Dear colleague,

The gas in the gap behind your display panel rises along the warm wall and sinks along the cool one. Where this counterflow is parallel, it leaves the temperature profile of pure conduction unchanged and still carries heat upward. For a gap of width W and height H, with a temperature difference ΔT between its walls, the upward enthalpy current per unit depth is

J = k ΔT Ra/720, where Ra = gβΔT W³/(νκ).   (1)

Here Ra is the Rayleigh number formed with the width, g the acceleration of gravity, k the thermal conductivity of the gas, β its thermal expansion coefficient, ν its kinematic viscosity and κ its thermal diffusivity. Convection is a small correction to the local heat flux through the walls only if

Ra ≪ 720 H/W.   (2)

I first tie the size of the correction to J by a heat balance. I then obtain J twice, from the local balance of forces and from a minimum principle for the mechanical power.

The model, and what a small correction means

Let x run across the gap from the warm wall at x = 0 to the cool wall at x = W, and let z run upward from 0 to H. I write s = x/W. Nothing depends on the third coordinate, the depth, and all currents are per unit depth. The horizontal and vertical velocities are u and w, and the flow is steady and laminar.

The walls are isothermal, at Tₘ + ΔT/2 and Tₘ − ΔT/2 with ΔT > 0, and θ = T − Tₘ is the temperature measured from their mean. The top and bottom of the gap are closed and exchange no heat with the gas. The gas does not slip on any boundary. It is transparent, so radiation does not enter its heat balance, and every wall flux below is the heat conducted between wall and gas.

I use the Boussinesq model of a Newtonian fluid. The density ρ, the specific heat cₚ, the conductivity k and the viscosity μ = ρν are constants, and κ = k/(ρcₚ). Thermal expansion enters through an upward force ρgβθ per unit volume. Viscous heating and the work of compression are left out of the heat balance.

By the conduction regime I mean the following premise: around the mid-height z = H/2 there is a band, the core, in which velocity and temperature do not depend on z. The flow turns round in the end zones above and below the core. The enthalpy current through a horizontal section of the core is

J = ρcₚ ∫ wθ dx,   (3)

with the integral taken from 0 to W. Because the gap is closed, no net mass crosses the section, so adding a constant to θ leaves J unchanged.

The reference state is the gas at rest, as it would be without buoyancy. The flux through either wall is then q₀ = kΔT/W at every height, and the total heat current is Q₀ = q₀H. In the moving gas, let q₁(z) be the flux from the warm wall into the gas and q₂(z) the flux from the gas into the cool wall. I measure the effect of convection by the mean relative departure of these fluxes from q₀,

D = [1/(2Q₀)] ∫ (|q₁ − q₀| + |q₂ − q₀|) dz,   (4)

with the integral taken from 0 to H. A small correction means D ≪ 1.

Now cut the gap at mid-height. No heat is conducted through the cut, since ∂θ/∂z vanishes there, so J is all the energy that crosses it. The lower half of the gas must draw this energy from the walls, and the upper half must return it:

∫ (q₁ − q₂) dz = J over the lower half,
∫ (q₂ − q₁) dz = J over the upper half.   (5)

In both integrands the difference of the two fluxes is at most |q₁ − q₀| + |q₂ − q₀|, by the triangle inequality. Adding the two balances therefore gives 2J ≤ 2Q₀D, or

D ≥ ε, where ε = J/Q₀.   (6)

This bound holds whatever form the flow takes in the end zones. It remains to find J.

First route: the local balance of forces

Let p be the pressure minus the hydrostatic pressure of gas at the temperature Tₘ. The equations for mass, horizontal momentum, vertical momentum and heat are

∂u/∂x + ∂w/∂z = 0,
ρ(u ∂u/∂x + w ∂u/∂z) = −∂p/∂x + μ∇²u,
ρ(u ∂w/∂x + w ∂w/∂z) = −∂p/∂z + μ∇²w + ρgβθ,
u ∂θ/∂x + w ∂θ/∂z = κ∇²θ.   (7)

In the core ∂w/∂z = 0, so the first equation makes u independent of x. Since u vanishes at the walls, it vanishes across the core. Both terms on the left of the heat equation are then zero, the first because u = 0 and the second because θ does not depend on z. What remains is d²θ/dx² = 0, and the wall temperatures fix its solution:

θ = ΔT (1/2 − s).   (8)

The horizontal momentum equation reduces to ∂p/∂x = 0, so p is a function of z. The vertical one loses its inertial terms and becomes

dp/dz = μ d²w/dx² + ρgβθ.

The left side does not depend on x and the right side does not depend on z, so both equal a constant, which I call G. Insert (8) and introduce the velocity scale

U = gβΔT W²/ν, for which UW/κ = Ra.   (9)

The equation for the velocity is now

d²w/ds² = GW²/μ − U (1/2 − s).

Integrating twice, with w = 0 at s = 0 and at s = 1, gives

w = (U/12) s(1 − s)(1 − 2s) − [GW²/(2μ)] s(1 − s).   (10)

The first term is odd about the midplane s = 1/2 and carries no net volume. The second carries the volume current −GW³/(12μ). In a closed gap the net current is zero, so G = 0 and

w = (U/12) s(1 − s)(1 − 2s).   (11)

This velocity is positive in the warm half of the gap and negative in the cool half. Its slope is proportional to 1 − 6s + 6s², so its extremes lie at s = (3 ∓ √3)/6, where the speed is U/(72√3).

In each half, w and θ have the same sign. The rising warm stream and the sinking cool stream thus both contribute a positive amount to (3). With (8) and (11),

J = (ρcₚUWΔT/24) ∫₀¹ s(1 − s)(1 − 2s)² ds.

The integrand expands to s − 5s² + 8s³ − 4s⁴, and its integral is

1/2 − 5/3 + 2 − 4/5 = 1/30.

Since ρcₚUW = k UW/κ = k Ra, we arrive at

J = ρcₚUWΔT/720 = k ΔT Ra/720.

Dividing by Q₀ = kΔT H/W gives ε = Ra W/(720 H). By (6), D ≪ 1 requires ε ≪ 1, and this is condition (2).

The profile also tells you how the current is made up. Integrating (11) from the warm wall to the midplane gives the volume current of the rising stream, V = UW/384, and the sinking stream carries the same volume downward. Writing J as ρcₚV times the difference between the flow-weighted mean temperatures of the two streams, we find that this difference is 8ΔT/15.

Second route: mechanical power and a minimum principle

This route starts again from the model and uses no result of the first. It converts the enthalpy current into a mechanical power and finds that power without solving a differential equation for the velocity.

Take a rectangle in the core that reaches from the warm wall to some plane x. As much mass leaves through its top as enters through its bottom, so none crosses the plane x, and the flow is vertical. As much enthalpy leaves through the top as enters through the bottom, and no heat is conducted vertically. The heat conducted through the plane x therefore equals that entering from the wall. A flux that is the same at every x means a constant temperature gradient, so θ = ΔT(1/2 − s), whatever the profile of the vertical velocity may be.

Two things follow. The buoyancy is a given body force, unaffected by the motion it drives. Also, each parcel of gas moves along a straight line at constant speed, so inertia plays no part. With no horizontal force or acceleration, the pressure is uniform across each horizontal section.

For a vertical velocity profile w(x), the power delivered by buoyancy and the power dissipated by viscosity, both per unit height and unit depth, are

P[w] = ρgβ ∫ wθ dx,
Φ[w] = μ ∫ (dw/dx)² dx.   (12)

The integral in P is the one in (3), because a parcel's buoyancy and its excess enthalpy are both proportional to θ. Hence

J = [cₚ/(gβ)] P.   (13)

Call a profile admissible if it vanishes at both walls, carries no net volume and has a square-integrable slope. The pressure does no net work on such a profile, since it is uniform across a section through which no net volume passes. Helmholtz's minimum principle, in its form for flow without inertia under a given body force, states that the actual profile is the admissible one that minimizes

F[w] = Φ[w]/2 − P[w].   (14)

To see this, let w be the actual profile and η any admissible change. The principle of virtual work equates the work of the viscous stress on η to that of the buoyancy: μ ∫ (dw/dx)(dη/dx) dx = P[η]. The terms linear in η then cancel in F[w + η], leaving F[w + η] = F[w] + Φ[η]/2. The added term is positive unless η is zero.

I carry out the minimization in the functions sin(nπs), with n = 1, 2, 3, …, which vanish at both walls and form a complete orthogonal set across the gap. Write

w = Σ aₙ sin(nπs), θ = ΔT Σ bₙ sin(nπs),

where the series for θ converges in the mean square. One integration by parts gives its coefficients:

bₙ = 2 ∫₀¹ (1/2 − s) sin(nπs) ds = [1 + (−1)ⁿ]/(nπ).   (15)

They vanish for odd n. For even n = 2j they equal 1/(jπ).

Because w vanishes at both walls, the cosine series of its slope follows by differentiating term by term. The square of each sine or cosine has the mean value 1/2 across the gap. With the abbreviation U = gβΔT W²/ν, so that ρgβΔT W = μU/W, Parseval's theorem turns (12) into

P = [μU/(2W)] Σ aₙbₙ,
Φ = [μ/(2W)] Σ (nπ)² aₙ².   (16)

No term couples two different modes. Completing the square in each gives

F = [μ/(4W)] Σ { [nπaₙ − Ubₙ/(nπ)]² − U²bₙ²/(nπ)² }.

If the condition of zero net volume is set aside for the moment, the minimum is reached when every square bracket vanishes:

aₙ = U bₙ/(nπ)².   (17)

This profile contains even modes alone, and each even mode carries zero net volume. It is therefore admissible, and it is the minimum among the admissible profiles as well.

Putting (17) into (16) gives the same value for P and Φ, so the viscosity dissipates the power that buoyancy supplies. That value is

P = Φ = [μU²/(2W)] Σ bₙ²/(nπ)² = [μU²/(8π⁴W)] Σ 1/j⁴,

where j runs over the positive integers. Euler's sum Σ 1/j⁴ = π⁴/90 cancels the powers of π and leaves

P = Φ = μU²/(720 W).   (18)

Finally use (13), together with μU/W = ρgβΔT W:

J = ρcₚUWΔT/720 = k ΔT gβΔT W³/(720 νκ) = k ΔT Ra/720.

This is (1) again. Inserted in (6), it gives D ≥ Ra W/(720 H), and with it condition (2). On this route the denominator arises as 8 × 90. The lowest mode present, one full sine wave across the gap, carries the fraction 90/π⁴ of the current, or 92.4 percent. The two routes also agree on the velocity itself, for the sine coefficients of the cubic (11) are the amplitudes (17).

What each route assumes

Both routes assume steady, laminar, two-dimensional Boussinesq flow with constant properties, between isothermal walls without slip, and both assume a core in which nothing but the pressure depends on height. Neither expands in powers of Ra: inertia and the advection of heat drop out of the core because the flow there is parallel and independent of z. The existence of this core is a premise of both. Their agreement checks the coefficient in (1) under that premise.

The first route assumes that the momentum equation holds at every point, with a velocity that can be differentiated twice. It uses the closure of the gap at one step, to set G = 0. The term with G in (10) is even about the midplane while θ is odd, so that term adds nothing to the integral (3). With the enthalpy counted from Tₘ, this route therefore gives (1) for a core with any value of G.

The second route assumes the balance of forces in its integrated form, as virtual work, and asks of the velocity that its slope be square-integrable. Its minimum principle needs a flow without inertia and a body force that does not change when the profile is varied; the balances on the rectangle supplied both. It uses closure to remove the work of the pressure. It also needs gβ/cₚ to be constant across the gap, so that (13) holds, and it takes from mathematics the completeness of the sines, Parseval's theorem and Euler's sum.

The step from (1) to (2) is common to both. It assumes closed ends that exchange no heat with the gas, since otherwise (5) would contain further terms. It bounds D from below, which makes (2) a necessary condition. It supplies no upper bound on D.

Your gap

Take W = 8 mm and H = 400 mm, with Tₘ = 300 K and ΔT = 20 K. For the air I use a model ideal gas with β = 1/Tₘ and the assumed round values k = 0.026 W/(m K), ρ = 1.2 kg/m³, cₚ = 1000 J/(kg K) and ν = 16 mm²/s, under an assumed g = 9.8 m/s². The numbers that follow belong to this model.

The diffusivity is κ = 21.7 mm²/s, and Ra = 965, to be compared with 720 H/W = 36000. The streams reach a speed of 21.0 mm/s at 1.69 mm from each wall. They carry J = 0.697 W per metre of depth upward, while pure conduction carries Q₀ = 26 W per metre of depth across the gap. The ratio is ε = 0.0268, so your gap meets condition (2), and its wall fluxes depart from q₀ by at least 2.68 percent on average.

You can read the same condition as a comparison of lengths. A strip of wall of height L = J/q₀ = W Ra/720 conducts as much heat as the counterflow carries, and ε = L/H. Here L = 10.7 mm.

Written out in the dimensions of the gap, the ratio is

ε = gβΔT W⁴/(720 νκH).   (19)

It grows as the fourth power of the width and falls inversely with the height, since J does not depend on H while Q₀ is proportional to it. If you want D to stay below a tolerance D₀, a gap with a conducting core must satisfy

W ≤ [720 νκH D₀/(gβΔT)]^(1/4).   (20)

For D₀ = 0.05 this limit is 9.35 mm. At your present width, the same tolerance limits ΔT to 37.3 K at fixed Tₘ. Widening the gap to 12 mm at the original ΔT would raise ε to 0.136, beyond the tolerance.

How wide can the gap be before convection must exceed the tolerance? The plot shows the lower bound ε from (19) against W, at ΔT = 20 K and Tₘ = 300 K, for your height of 400 mm and for half and twice that height. The curve for your gap crosses the tolerance of 5 percent at 9.35 mm, and because ε rises so steeply with the width, doubling the height moves this limit only to 11.1 mm.

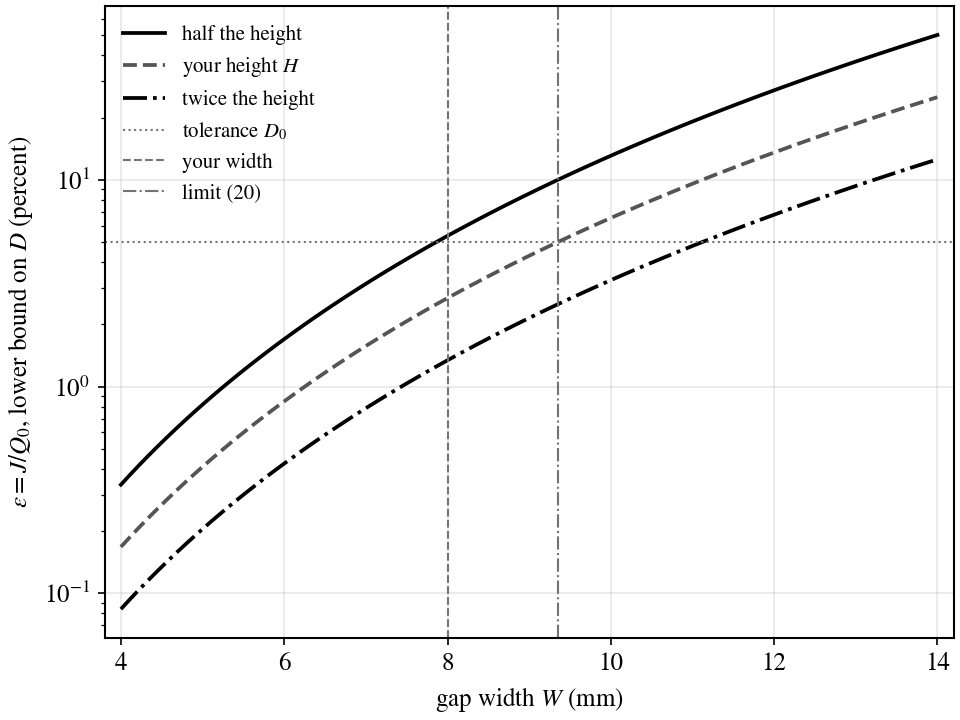

The ratio ε differs from the fractional increase of the total heat transfer. Let Nu be the total heat current through the wall at x = 0 divided by Q₀, and let Ra take the sign of ΔT. Reversing ΔT turns the problem into its mirror image and reverses both heat currents. If the steady flow is unique, Nu is therefore an even function of Ra, and a power series for Nu about Ra = 0 has no linear term, whereas ε is linear in Ra.

To measure J, use instead the difference between the two halves of one wall. Equations (7) and the boundary conditions are unchanged by a half turn about the centre of the gap, which takes (x, z) to (W − x, H − z), combined with a change of sign of u, w and θ. A unique steady flow shares this symmetry, so that q₂(z) = q₁(H − z). The heat entering the lower half of the cool wall then equals the heat leaving the upper half of the warm wall, and the first balance in (5) becomes

Q(lower) − Q(upper) = J = k ΔT Ra/720,   (21)

where Q(lower) and Q(upper) are the heat currents from the two halves of the warm wall into the gas. If you divide that wall at mid-height and hold both halves at the same temperature, the lower half of the model gap gives the gas 0.697 W more per metre of depth than the upper half.